**Natural length of a cylindrical gate-all-around wire, and its inversion**

**Statement.** A wire of radius R and relative permittivity ε_s is surrounded by a coaxial insulator of thickness t and relative permittivity ε_i. With L = ln(1 + t/R), the parabolic natural length λ of the axis potential obeys

λ² = ε_s R² L/(2ε_i) + R²/4.

Let u(z) be the axis potential minus its long-channel value, at distance z from the source end of a semi-infinite channel. Then u = u₀ exp(−z/λ). Two readings u₁ at z₁ and u₂ at z₂, with D = z₂ − z₁, give

λ = D/ln(u₁/u₂), u₀ = u₁ exp(z₁/λ), ε_i = 2ε_s R² L/(4λ² − R²), for 2λ > R.

**Premises.** The wire has uniform fixed charge density ρ and no mobile charge. The insulator and its interface are charge-free, and the insulator field is radial. The gate holds the surface r = R + t at potential V. The wire potential is parabolic in r, and Poisson's equation is imposed on the axis.

**Problem.** A germanium wire at 300 K has R = 5 nm and an Al₂O₃ layer of t = 2.0 ± 0.1 nm. The bulk value ε_s = 16.2 (compiled value, Ioffe Institute) is taken for the wire. The following readings are made for this exercise and rounded as data are:

| z (nm) | u (mV) |
|---|---|
| 4 | 104 ± 1 |
| 12 | 12.5 ± 0.2 |

The ± values are independent standard errors; R, ε_s and the positions are taken as error-free. Find λ, u₀ and ε_i.

**Answer.**

- λ = 3.78 ± 0.03 nm
- u₀ = 300 ± 5 mV
- ε_i = 8.51 ± 0.45

This ε_i is the parameter of the model fitted to the made-up readings, not a measured property of Al₂O₃.

**Proof of the natural length.** Axial symmetry permits φ = φ_c(z) + b(z) r². In the insulator r ∂φ/∂r is independent of r, so at r = R its slope is (V − φ_c − bR²)/(RL). Continuity of the radial displacement gives

2ε_s bR = ε_i (V − φ_c − bR²)/(RL).

Hence b(2ε_s R² L/ε_i + R²) = V − φ_c. The bracket is 4λ², so b = (V − φ_c)/(4λ²).

On the axis Poisson's equation reads φ_c″ + 4b = −ρ/(ε₀ε_s). Inserting b gives

φ_c″ = (φ_c − V)/λ² − ρ/(ε₀ε_s).

The long-channel value is V + ρλ²/(ε₀ε_s). Subtracting it leaves u″ = u/λ², whose bounded solution for z ≥ 0 is u₀ exp(−z/λ). The ratio of two readings gives λ, and solving the formula for λ² gives ε_i.

How sharply does a natural length fix ε_i? The plot shows λ against ε_i for R = 5 nm, t = 2.0 nm and ε_s = 16.2, and the curve meets the λ of the readings at ε_i = 8.51. Towards larger ε_i it flattens above the limit R/2, so that a small change in λ there means a large change in ε_i.

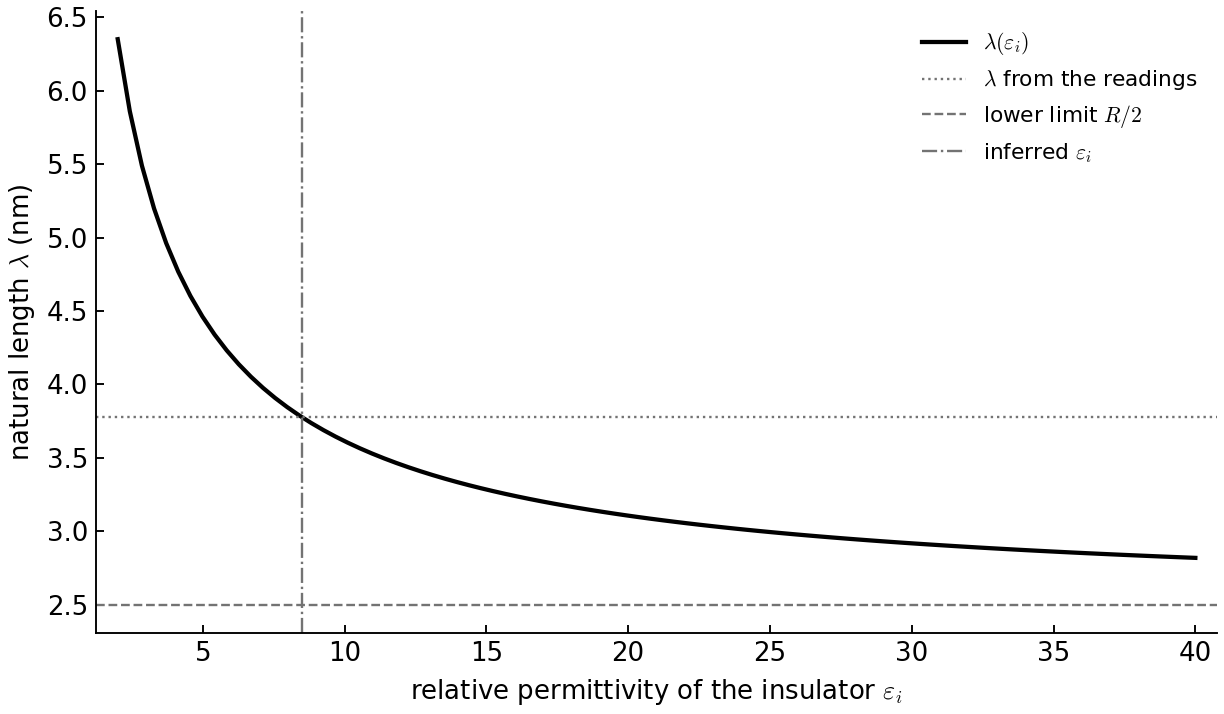

**Proof of the errors.** Write e₁ = δu₁/u₁, e₂ = δu₂/u₂. To first order, differentiating λ = D/ln(u₁/u₂) gives

δλ/λ = (λ/D) √(e₁² + e₂²).

Since ln u₀ = (z₂ ln u₁ − z₁ ln u₂)/D,

δu₀/u₀ = √(z₂²e₁² + z₁²e₂²)/D.

From the formula for ε_i, ∂ln ε_i/∂ln λ = −8λ²/(4λ² − R²) and ∂ln ε_i/∂t = 1/[(R + t)L]. Independence of the readings and the thickness gives

(δε_i/ε_i)² = [8λ²/(4λ² − R²)]² (δλ/λ)² + {δt/[(R + t)L]}².

The two contributions to δε_i/ε_i are 3.1 % from the potentials and 4.2 % from the thickness. The thickness error is therefore the larger one here.